\section*{Solution key: depth deficit at the edge of a sputter crater}

\textbf{Question.} A Cs$^+$ beam is rastered over a square of width $L$ on a uniform SiGe pad of width 60 $\mu$m. A centred square gate of width $G$ selects the signal. Find the depth deficit at the middle of a gate side, relative to the crater centre, with a five-site beam. Compare it with a Gaussian beam and find the raster margin for a deficit of 1\%.

\textbf{Premises.} Every beam position receives the same ion dose. Each ion removes the same volume, at the place where it lands, and nothing is redeposited. Depth is then proportional to local dose. The margin is $m=(L-G)/2$.

\subsection*{(a) Five-site model}

Along each axis the sites lie at $ja$, with integer $j$. An ion aimed at one site lands $k$ sites away with probability
\begin{equation}
w_k=\frac{1}{16}\binom{4}{2+k},\qquad k=-2,\dots,2,
\end{equation}
that is, $(1,4,6,4,1)/16$. The variance is $a^2\sum_k k^2w_k=a^2$, so the standard deviation is $s=a$. The two axes are independent.

The raster has $N$ aimed sites per axis, $N$ odd, centred on $j=0$. Each site stands for a cell of width $a$, so $L=Na$. Let $F_j$ be the dose at site $j$ along one axis, divided by its value for an unbounded raster. The depth is
\begin{equation}
z_{j,l}=z_\infty F_jF_l .
\end{equation}
The centre receives all five contributions if $N\ge5$; then $F_0=1$. The smallest such row has $N=5$.

Let the gate side pass through site $j\ge0$, so $G=2ja$. The first missing beam position beyond the near edge is $r$ sites away, where
\begin{equation}
r=\frac{N+1}{2}-j,\qquad m=\left(r-\tfrac12\right)a .
\end{equation}
The far edge removes nothing, because its first missing position is at least three sites away. The deficit at the middle of the side is therefore
\begin{equation}
D=1-\frac{z_{j,0}}{z_{0,0}}=1-F_j=\sum_{k\ge r}w_k=
\begin{cases}5/16,&r=1\\ 1/16,&r=2\\ 0,&r\ge3.\end{cases}
\end{equation}
The deficit is the part of the one-dimensional beam profile that lies beyond the margin.

\subsection*{(b) Gaussian beam}

For beam centres spread uniformly over $-L/2<u<L/2$, the dose factor is
\begin{equation}
f(x)=\int_{-L/2}^{L/2}\frac{e^{-(x-u)^2/2s^2}}{\sqrt{2\pi}\,s}\,du
=1-Q\!\left(\frac{L/2-x}{s}\right)-Q\!\left(\frac{L/2+x}{s}\right),
\end{equation}
with $Q(t)=\tfrac12\,\mathrm{erfc}(t/\sqrt2)$. The deficit is $D=1-f(G/2)/f(0)$. When $s/L\to0$ at fixed $m/s$, the far-edge term vanishes and $f(0)\to1$. Hence
\begin{equation}
D=\frac12\,\mathrm{erfc}\!\left(\frac{L-G}{2\sqrt2\,s}\right).
\end{equation}

The site model leads to the same law. Replace the weights by $w_k=4^{-n}\binom{2n}{n+k}$, with $N\ge2n+1$. A landing displacement is now the sum of $2n$ independent steps $\pm a/2$, so $s^2=na^2/2$. Part (a) is $n=2$. For $n\to\infty$ at fixed $s$ and $m$, the de Moivre--Laplace theorem turns the tail sum into $Q(m/s)$. At $m=3s/2$ the sum is 0.0625 for $n=2$ and 0.0666 for $n=50$; the Gaussian value is 0.0668.

\subsection*{(c) Numbers for the pad}

Take an assumed $s=a=$ 4 $\mu$m and $N=11$, so $L=$ 44 $\mu$m. The five-site beam reaches two cells beyond the raster on each side. Its footprint is 15 cells wide and just fills the pad.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $G$ ($\mu$m) & $m/s$ & $D$, five sites & $D$, Gaussian\\ \hline
1 & 40 & 1/2 & 0.3125 & 0.3085\\
2 & 32 & 3/2 & 0.0625 & 0.0668\\
3 & 24 & 5/2 & 0 & 0.0062
\end{tabular}
\end{center}

For a given central depth of 200 nm and $r=2$, the five-site depth at the middle of the side is 187.5 nm.

\subsection*{(d) Smallest margin}

Let the permitted deficit be $\delta=$ 1\%. At the middle of a side, the Gaussian law requires
\begin{equation}
m\ge t_1s,\qquad Q(t_1)=\delta .
\end{equation}
This gives $m\ge$ 9.31 $\mu$m.

Flatness over the whole gate is a stricter condition. Since $f$ falls with $|x|$, the shallowest points are the corners, where both axes contribute:
\begin{equation}
D_{\mathrm{corner}}=1-(1-D)^2=2D-D^2 .
\end{equation}
Setting this equal to $\delta$ gives
\begin{equation}
m\ge t_2s,\qquad Q(t_2)=1-\sqrt{1-\delta},
\end{equation}
so $m\ge$ 10.3 $\mu$m and $G\le$ 23.4 $\mu$m.

In the five-site model $D=1/16$ exceeds $\delta$, so $r\ge3$ is needed. The widest gate with sides through sites is then $G=$ 24 $\mu$m, and its corners have zero deficit. The Gaussian tail beyond two sites makes the permitted gate narrower.

The Gaussian deficit at the middle of a gate side is compared with that at a corner, and with the five-site values at the middle of the side, as the margin $m$ varies at fixed $s=a=$ 4 $\mu$m. The corner curve lies higher throughout and comes down to $\delta$ only at $m=$ 10.3 $\mu$m, against 9.31 $\mu$m for the middle of the side. The five-site points for $r=1$ and $r=2$ lie close to the Gaussian mid-side curve; the zero deficit at $r=3$ cannot appear on the logarithmic axis.

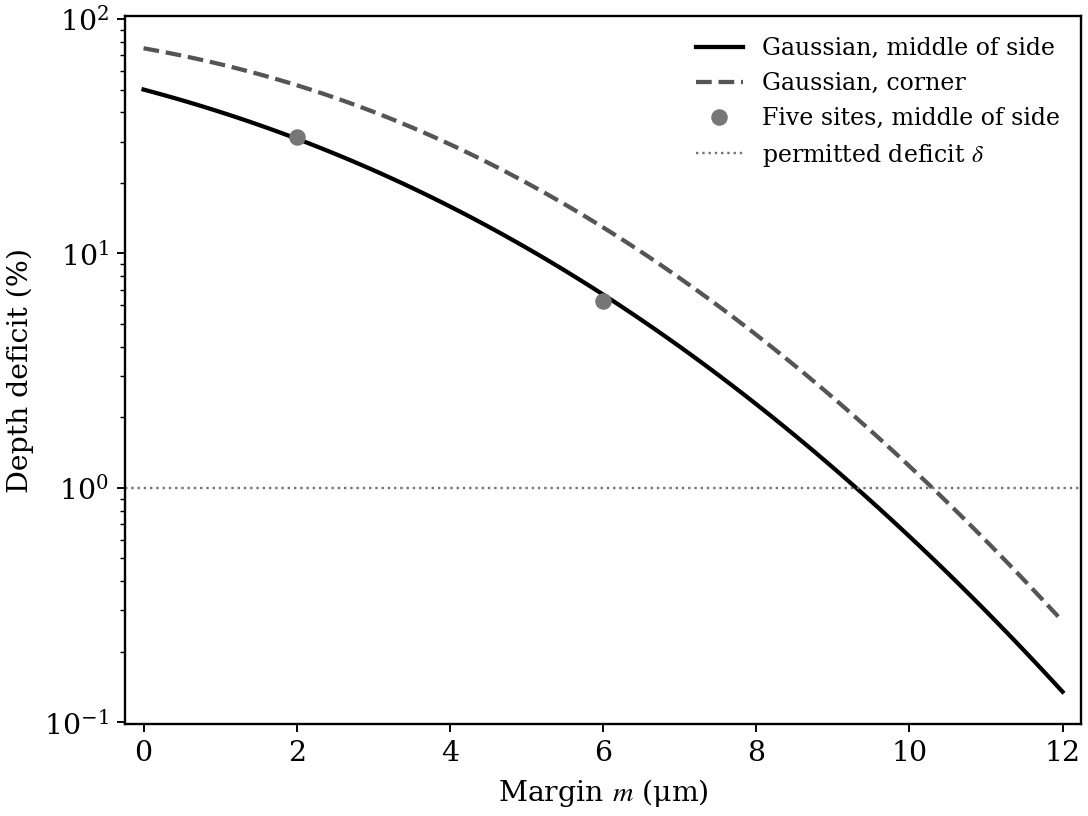

